## Electron counting for anion-dimer 2×N surfaces

Consider a zincblende (001) surface whose top layer consists of anion dimers over a complete cation layer. Lengths along the surface are measured in units of the ideal 1×1 mesh, which holds one atom per complete layer. A 2×N cell therefore has $2N$ cations in the second layer and room for $N$ dimers, of which $D$ are present. A cation has valence $V$ and an anion $8-V$. The quantity sought is the ratio $D/N$ at which the neutral surface has every anion dangling bond filled and every cation dangling bond empty.

The premises are these:

- Each atom has four hybrid orbitals, and below the second layer all bonds are those of the bulk.
- Each dimer anion has one bond to its partner, two back bonds to second-layer cations and one dangling bond.
- A cation gives $V/4$ electrons to each of its four hybrids, and a bulk anion gives $(8-V)/4$ to each of its own.

The surplus $S$ is the number of electrons supplied to the surface orbitals of one cell minus the number those orbitals require. The surface is balanced when $S=0$.

### A faulty count: its result is wrong

**Supply.** The $2D$ anions bring $2(8-V)D$ electrons. Each of the $2N$ cations has two upward hybrids, which carry $V/2$ electrons together, so the cation layer brings $VN$:

$$
n_{\text{supply}} = 2(8-V)D + VN .
$$

**Demand.** Per dimer, the dimer bond takes 2 electrons and the two filled dangling bonds take 4. The four back bonds are entered with one electron each, on the argument that the cation provides the other one:

$$
n_{\text{false}} = (2+4+4)D = 10D \qquad\text{(wrong)} .
$$

**False result.** The difference is

$$
S_{\text{false}} = VN - 2(V-3)D \qquad\text{(wrong)},
$$

and for $V\neq 3$ setting it to zero gives

$$
\frac{D}{N} = \frac{V}{2(V-3)} \qquad\text{(wrong)} .
$$

For $V=3$ the term in $D$ vanishes and $S_{\text{false}}=3N$. The count thus claims that no number of dimers can balance a III-V surface. For GaAs(001) 2×4 with three As dimers, where $V=3$, $N=4$ and $D=3$, it claims a surplus of 12 electrons per cell.

### The symptom

For a II-VI compound, $V=2$, the false formula gives $D/N=-1$, a negative number of dimers. In the GaAs cell the claimed surplus does not even fit into the dangling bonds. One dimer is missing, which leaves four cation dangling orbitals with room for 8 electrons. If all of them were filled, 4 electrons would still have no place among the bonds and dangling bonds.

The bulk turns this suspicion into a contradiction. One cation and one anion together own $V+(8-V)=8$ valence electrons and four bonds, so a neutral bulk with filled bonds has two electrons per bond. At one electron per bond, four electrons per formula unit would be left over in a crystal without any surface.

### The faulty line

The error is the last 4 in $(2+4+4)D$. The supply already contains the cations' contribution to the back bonds, so the demand must contain the whole bond. The faulty line removes a cation contribution from the demand and keeps it in the supply.

The capacity of a bond follows from its levels. Let an anion hybrid have energy $-\delta$ and a cation hybrid $+\delta$, with coupling $-t$ between them and $\delta,t>0$. Then

$$
\det\begin{pmatrix}\delta-E & -t\\ -t & -\delta-E\end{pmatrix}
= E^2-\delta^2-t^2 = 0,
\qquad E=\pm\sqrt{\delta^2+t^2} .
$$

One level lies below zero, and it holds two electrons of opposite spin.

The same model counts the orbitals of a whole dimer. Its two anions contribute eight hybrids, and the four back-bonded cation hybrids complete the set of twelve. Couplings between different bonds are set to zero. The dimer bond has levels $-\delta\mp t$, and each anion dangling bond has the level $-\delta$. For an assumed ratio $t/\delta=$ 2, diagonalising the twelve-orbital matrix gives 7 levels below zero, with room for 14 electrons. They are the four back-bond levels, one dimer-bond level and two dangling-bond levels. An unbonded cation hybrid stays at $+\delta$ and is empty.

### The mended derivation

With two electrons in every back bond, the demand is

$$
n_{\text{demand}} = (2+4+8)D = 14D .
$$

The supply is unchanged, so

$$
S = 2(8-V)D + VN - 14D = VN - 2(V-1)D .
$$

Setting $S=0$ gives, for $V>1$,

$$
\boxed{\frac{D}{N}=\frac{V}{2(V-1)}}
$$

The cell has room for $N$ dimers, so $D/N\le 1$, which requires $V\ge 2$. The ratio is $3/4$ for III-V compounds and $1$ for II-VI compounds. For $V=3$ the condition reads $4D=3N$. Since 3 and 4 have no common factor, $N$ must be a multiple of 4, and the smallest balanced cell is 2×4 with three dimers.

The plot below shows the correct and the false surplus per dimer position, $S/N$ and $S_{\text{false}}/N$, against $D/N$, with $V$ held at its III-V or II-VI value. The correct lines fall to zero at $D/N=$ 0.75 for III-V and 1 for II-VI compounds. The false lines start from the same points but never reach balance: the III-V line stays level and the II-VI line rises.

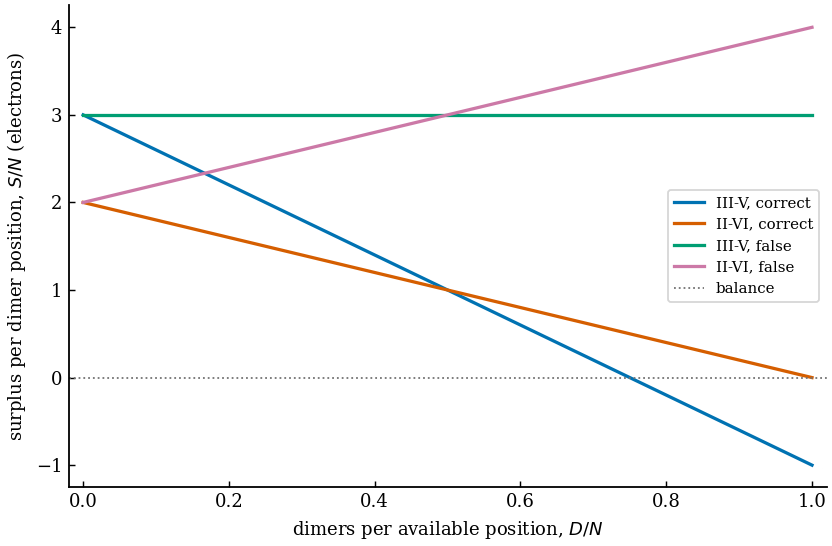

A count by dimer position confirms the result. At an occupied position the two anions bring $2(8-V)$ electrons and the four cation hybrids bring $V$, while 14 are required. The surplus there is $2-V$. At a missing-dimer position the four cation hybrids are emptied and release $V$ electrons. Balance therefore requires

$$
(V-2)D = V(N-D),
$$

which rearranges to the boxed condition. In GaAs each dimer lacks one electron and each missing dimer releases three, so one missing dimer serves three dimers.

### Size of the error in the GaAs 2×4 cell

For $V=3$, $N=4$ and $D=3$, the supply is 42 electrons and the correct demand is 42, so the surplus is 0. The faulty demand is 30. The error in the surplus is

$$
S_{\text{false}}-S = 4D ,
$$

one electron for each of the four back bonds of every dimer. This amounts to 12 electrons per 2×4 cell, or 1.5 electrons per 1×1 mesh. The faulty line omits 28.6 % of the correct demand.

The two counts also respond differently when the number of dimers in the cell is changed at fixed $N=4$ and $V=3$:

| Dimers $D$ | Correct surplus $S$ | False surplus |
|---:|---:|---:|
| 0 | 12 | 12 |
| 1 | 8 | 12 |
| 2 | 4 | 12 |
| 3 | 0 | 12 |
| 4 | -4 | 12 |

Both columns agree at $D=0$, where there are no back bonds to miscount. Each added dimer brings ten electrons and requires fourteen, so the correct surplus falls by four and passes through zero at $D=3$. The false count lets each dimer require just the ten electrons it brings, and its surplus never changes.